# Bond energy of dimethylindium–methyl from appearance and ionization energies

## Statement

Let R denote dimethylindium, In(CH₃)₂, and X the methyl radical, CH₃, so that RX is trimethylindium. The two ionization processes are

$$\mathrm{RX}+h\nu\rightarrow \mathrm{R^+}+\mathrm{X}+e^- ,\qquad \mathrm{R}+h\nu\rightarrow \mathrm{R^+}+e^- .$$

Let $A_0$ be the lowest photon energy that drives the first process from the lowest level of RX, and $I$ the adiabatic ionization energy of R. If the products can be formed in their lowest levels with vanishing kinetic energy, and the first process has no reverse barrier, then

$$\boxed{D_0(\mathrm{R\!-\!X})=A_0-I}$$

is the energy needed to break the neutral bond at 0 K.

Suppose that an observed onset $A_\text{obs}$ leaves an excess energy $\delta\ge 0$ in the products. For RX initially in its lowest level and a correct adiabatic $I$,

$$A_\text{obs}-I=D_0+\delta\ \ge\ D_0 .$$

The difference is then an upper bound. The excess may come from a reverse barrier, or from a kinetic shift, which is the extra energy needed for the parent ion to dissociate within the observation time.

## Conventions

- $E_0(\mathrm S)$ is the lowest internal energy of species S, including electronic and zero-point energy, on a common energy scale.
- A free electron at rest has zero energy. All fragment kinetic energies refer to the centre-of-mass frame.
- The photon momentum is set to zero, so the photon energy is available as internal energy.
- $D_0$ is positive for a bound molecule:

$$D_0=E_0(\mathrm R)+E_0(\mathrm X)-E_0(\mathrm{RX}).$$

- $\beta=1/k_BT$. Energies are per molecule unless a molar unit is shown.

## First derivation: energy balance

Let RX start with internal energy $\theta\ge0$ above its lowest level. After absorption of a photon and separation of the fragments, let $K\ge0$ be the total kinetic energy of R⁺, X and the electron, and let $\epsilon\ge0$ be the internal excitation of R⁺ and X. Energy conservation gives

$$E_0(\mathrm{RX})+\theta+h\nu=E_0(\mathrm{R^+})+E_0(\mathrm X)+K+\epsilon .$$

For $\theta=0$, the smallest photon energy allowed by this balance has $K=\epsilon=0$. The premise of the statement is that this limit can be reached, so

$$A_0=E_0(\mathrm{R^+})+E_0(\mathrm X)-E_0(\mathrm{RX}).$$

Adiabatic ionization of R joins its lowest level to the lowest level of R⁺ and leaves the electron at rest:

$$I=E_0(\mathrm{R^+})-E_0(\mathrm R).$$

Subtraction removes the energy of the ion:

$$A_0-I=E_0(\mathrm R)+E_0(\mathrm X)-E_0(\mathrm{RX})=D_0 .$$

This proves the result.

### The bound and its conditions

Write $\delta=K+\epsilon$ for the excess energy at the observed onset. The balance becomes

$$A_\text{obs}=A_0+\delta-\theta .$$

If the ionization energy inserted is $I+\eta$, where $\eta$ is its error, the apparent bond energy is

$$D_\text{app}=A_\text{obs}-(I+\eta)=D_0+\delta-\theta-\eta .$$

Hence $D_\text{app}\ge D_0$ precisely when $\delta\ge\theta+\eta$. With $\theta=\eta=0$ this condition holds for every $\delta\ge0$. A thermally excited precursor or an ionization energy that is too high shifts the apparent value downward.

The neutral product is also part of the premise. If X left as X⁻, the threshold for the ion pair would be

$$E_0(\mathrm{R^+})+E_0(\mathrm{X^-})-E_0(\mathrm{RX})=A_0-\mathrm{EA}(\mathrm X),$$

where $\mathrm{EA}(\mathrm X)=E_0(\mathrm X)-E_0(\mathrm X^-)$. An onset from that channel cannot be inserted as $A_0$ without this correction.

## Second derivation: detailed balance and thermal exponents

This route reads $A_0$ and $I$ from the onsets of two photoionization cross-sections. It obtains the bond energy from the temperature dependence of an equilibrium constant, without writing the onsets as differences of level energies.

### Relation between the rates

Consider a dilute ideal gas in equilibrium with thermal radiation. Let $n_\mathrm S$ be the number density of species S in its lowest internal level. For the two photoionization processes and their reverses, detailed balance requires

$$k_1n_{\mathrm{RX}}=k_{-1}n_{\mathrm{R^+}}n_{\mathrm X}n_e,
\qquad
k_2n_{\mathrm R}=k_{-2}n_{\mathrm{R^+}}n_e .$$

Solving each equation for its ratio of densities and dividing gives

$$K_3\equiv\frac{n_{\mathrm R}n_{\mathrm X}}{n_{\mathrm{RX}}}
=\frac{k_1k_{-2}}{k_2k_{-1}} .$$

For a positive function $f(\beta)$, expressed in fixed units, define its thermal exponent by

$$\Lambda[f]=-\lim_{\beta\to\infty}\frac{\ln f(\beta)}{\beta}.$$

Exponents add when functions are multiplied. A power of $\beta$ has exponent zero, because $\ln\beta/\beta\to0$. Therefore

$$\Lambda[K_3]=\Lambda[k_1]-\Lambda[k_2]+\Lambda[k_{-2}]-\Lambda[k_{-1}] .$$

The four terms on the right and the one on the left are now found separately.

### Photoionization rates

The photon density per unit energy in thermal radiation is

$$n_\gamma(E)=\frac{E^2}{\pi^2\hbar^3c^3}\frac{1}{e^{\beta E}-1}.$$

Let the cross-section for process 1 vanish below $A_0$ and obey

$$\sigma_1(E)=(E-A_0)^m g(E),\qquad E>A_0,$$

with $m>-1$, and with $g$ continuous, bounded and positive at $A_0$. The rate is

$$k_1=c\int_{A_0}^{\infty}\sigma_1(E)n_\gamma(E)\,dE .$$

Substitute $x=\beta(E-A_0)$:

$$k_1=\frac{e^{-\beta A_0}}{\pi^2\hbar^3c^2\beta^{m+1}}
\int_0^\infty
\frac{x^m(A_0+x/\beta)^2g(A_0+x/\beta)e^{-x}}
{1-e^{-\beta A_0-x}}\,dx .$$

For $\beta$ above any fixed positive value, the integrand is bounded by an integrable function: a constant times $x^m(1+x)^2e^{-x}$. Dominated convergence gives the integral the finite positive limit $A_0^2g(A_0)\Gamma(m+1)$. Thus

$$\Lambda[k_1]=A_0 .$$

The same calculation, with a cross-section of the same form starting at $I$, gives $\Lambda[k_2]=I$. The two threshold powers need not agree.

### Recombination rates

In the reverse of process 1, three particles have two independent relative momenta. Their total relative kinetic energy $\varepsilon$ has the Maxwell distribution

$$p_3(\varepsilon)=\frac{\beta^3\varepsilon^2}{2}e^{-\beta\varepsilon}.$$

Let the spontaneous recombination coefficient at energy $\varepsilon$ be $w_1\varepsilon^p$, with $w_1>0$ and $p>-3$. Its thermal average is

$$\int_0^\infty w_1\varepsilon^p p_3(\varepsilon)\,d\varepsilon
=\frac{w_1\Gamma(p+3)}{2\beta^p},$$

which has exponent zero.

In the reverse of process 2, two particles have one relative momentum and the distribution $2\sqrt{\beta^3\varepsilon/\pi}\,e^{-\beta\varepsilon}$. A coefficient $w_2\varepsilon^q$, with $w_2>0$ and $q>-3/2$, averages to

$$\frac{2w_2}{\sqrt\pi}\,\Gamma\!\left(q+\tfrac32\right)\beta^{-q},$$

again with exponent zero.

Stimulated emission multiplies each recombination event by $1/(1-e^{-\beta E})$, where the emitted photon energy $E$ is at least the corresponding onset. This factor lies between 1 and its value at the onset, which tends to 1 as $\beta\to\infty$. Hence

$$\Lambda[k_{-1}]=\Lambda[k_{-2}]=0 .$$

### Neutral equilibrium

For an ideal gas, the density in the lowest level of species S is

$$n_\mathrm S=\frac{g_\mathrm S}{\lambda_\mathrm S^3}e^{\beta[\mu_\mathrm S-E_0(\mathrm S)]},
\qquad
\lambda_\mathrm S=\sqrt{\frac{2\pi\hbar^2\beta}{M_\mathrm S}},$$

where $g_\mathrm S$ is the degeneracy of the level, $M_\mathrm S$ the mass and $\mu_\mathrm S$ the chemical potential. Chemical equilibrium requires $\mu_{\mathrm{RX}}=\mu_{\mathrm R}+\mu_{\mathrm X}$. With $M_{\mathrm{RX}}=M_{\mathrm R}+M_{\mathrm X}$,

$$K_3=\frac{g_{\mathrm R}g_{\mathrm X}}{g_{\mathrm{RX}}}
\left[\frac{M_{\mathrm R}M_{\mathrm X}}
{(M_{\mathrm R}+M_{\mathrm X})2\pi\hbar^2\beta}\right]^{3/2}
e^{-\beta D_0}.$$

The prefactor is a power of $\beta$, so $\Lambda[K_3]=D_0$. Inserting all the exponents gives

$$D_0=A_0-I+0-0=A_0-I .$$

This completes the second proof.

### Effect of a reverse barrier

Now let recombination in process 1 require $\varepsilon\ge B$, with a constant coefficient above this energy. The thermal fraction that can react is

$$\int_B^\infty p_3(\varepsilon)\,d\varepsilon
=e^{-\beta B}\left(1+\beta B+\frac{\beta^2B^2}{2}\right),$$

so $\Lambda[k_{-1}]=B$. If the photoionization onset is $A_B$, the exponent equation becomes

$$D_0=A_B-B-I .$$

The uncorrected difference $A_B-I$ exceeds the bond energy by $B$, in agreement with $\delta=B$ in the energy balance.

## What each route assumes

| Premise | Energy balance | Detailed balance |
|---|---|---|
| Origin of $A_0$ and $I$ | Differences of lowest-level energies | Onsets of cross-sections between lowest levels |
| Origin of $D_0$ | Difference of lowest-level energies | Exponent of the neutral equilibrium constant |
| Threshold behaviour | Products at rest in their lowest levels can be reached | Cross-sections start as powers of the energy above onset |
| Reverse process | No barrier | Recombination coefficients vary as powers of collision energy |
| Gas | A single isolated molecule suffices | Dilute ideal gas in equilibrium with thermal radiation |
| Law used | Conservation of energy | Detailed balance and Boltzmann statistics |

Both routes require the same ion R⁺ in $A_0$ and $I$, a neutral fragment X, and an adiabatic ionization energy. In the second route, the low-temperature limit is taken in the ideal-gas rate expressions; condensation is excluded by premise.

## Kinetic shift in a model parent ion

The following model gives one source of $\delta$ an explicit form. RX starts in its lowest level, and ionization leaves the electron at rest. The parent ion RX⁺ then has internal energy

$$E=h\nu-I(\mathrm{RX}),$$

where $I(\mathrm{RX})$ is the adiabatic ionization energy of RX. Its dissociation energy is

$$E_d=A_0-I(\mathrm{RX}).$$

Represent the ion by $s\ge2$ classical harmonic oscillators that share $E$ statistically. The fraction $x$ of the energy in one chosen oscillator has density $(s-1)(1-x)^{s-2}$. Let dissociation occur at frequency $\nu_d$ when this oscillator holds at least $E_d$. For $E>E_d$ the rate is

$$k(E)=\nu_d(s-1)\int_{E_d/E}^{1}(1-x)^{s-2}\,dx
=\nu_d\left(1-\frac{E_d}{E}\right)^{s-1}.$$

Define the observed onset as the energy at which a fraction $f$ of the parent ions dissociates within time $\tau$. First-order decay gives $1-e^{-k\tau}=f$, hence

$$k_c=-\frac{\ln(1-f)}{\tau}.$$

With $y=(k_c/\nu_d)^{1/(s-1)}$ and $k_c<\nu_d$, solving $k(E)=k_c$ yields

$$E=\frac{E_d}{1-y},\qquad
\delta=E-E_d=E_d\frac{y}{1-y}>0 .$$

A longer observation time lowers $k_c$ and therefore lowers $\delta$. As $\tau\to\infty$, $\delta\to0$.

## Numerical model

The numbers below belong to a model with the reaction scheme of trimethylindium; they are not measured properties of that compound. The assumed energies are $A_0=$ 9.8 eV, $I(\mathrm R)=$ 7.2 eV and $I(\mathrm{RX})=$ 9.0 eV. The assumed dissociation parameters are $s=$ 8 and $\nu_d=$ 10¹³ s⁻¹. The onset criterion is $f=$ 0.1 within $\tau=$ 10⁻⁶ s.

| Quantity | Model value |
|---|---|
| Neutral bond energy $D_0$ | 2.60 eV, or 251 kJ/mol |
| Parent-ion dissociation energy $E_d$ | 0.800 eV |
| Required rate $k_c$ | 1.05 × 10⁵ s⁻¹ |
| Kinetic shift $\delta$ | 62.5 meV |
| Observed onset $A_\text{obs}$ | 9.863 eV |
| Apparent bond energy $D_\text{app}$ | 2.663 eV |

The apparent value lies above $D_0$ by the kinetic shift. The neutral and ionic dissociation energies differ by

$$D_0-E_d=I(\mathrm{RX})-I(\mathrm R),$$

which is 1.80 eV in this model. The parent-ion dissociation energy therefore cannot replace the neutral bond energy.

How closely does the apparent bond energy approach $D_0$ when the parent ions are given more time to dissociate? The plot shows $D_\text{app}$ against the observation time $\tau$ for 6, 8 and 12 oscillators, with $A_0=$ 9.8 eV, $I(\mathrm R)=$ 7.2 eV, $I(\mathrm{RX})=$ 9.0 eV, $\nu_d=$ 10¹³ s⁻¹ and $f=$ 0.1 held fixed. Each curve falls toward $D_0$ from above as $\tau$ grows, and at a given time the excess is larger for more oscillators.

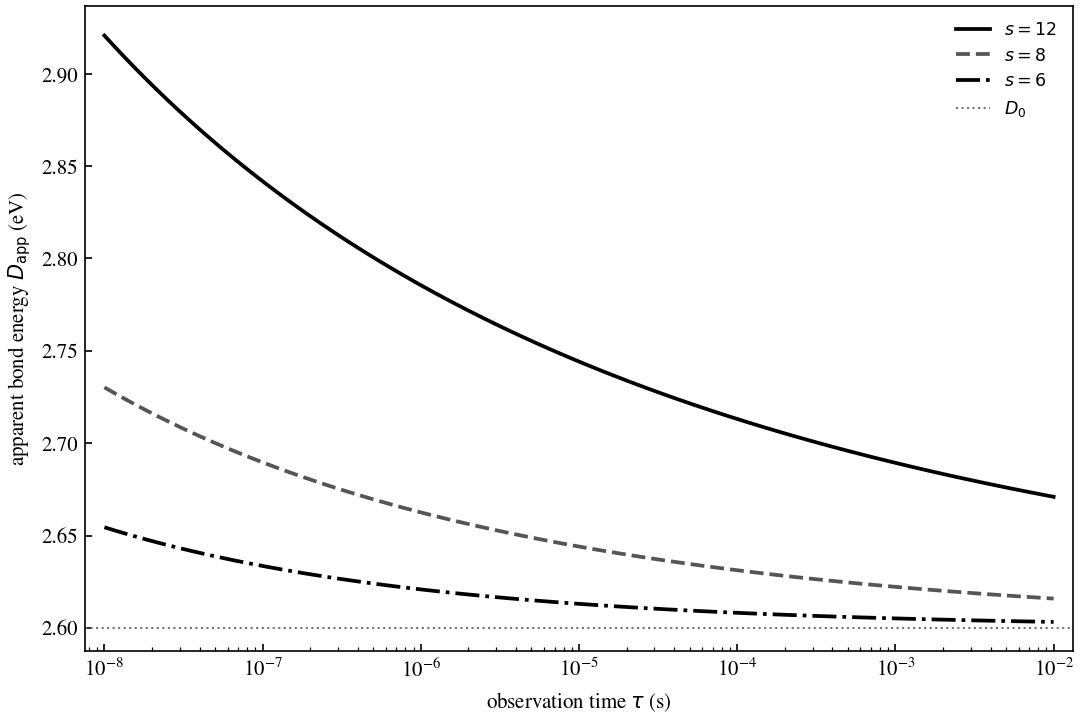

The shift also enters a gas-phase equilibrium calculation. If $D_\text{app}$ replaces $D_0$ in $K_3$ while the prefactor stays fixed,

$$\frac{K_{3,\text{app}}}{K_3}=e^{-\delta/k_BT}.$$

At 700 K this ratio is 0.355. The upper bound on the bond energy thus gives a lower bound on the equilibrium constant for release of the first methyl radical.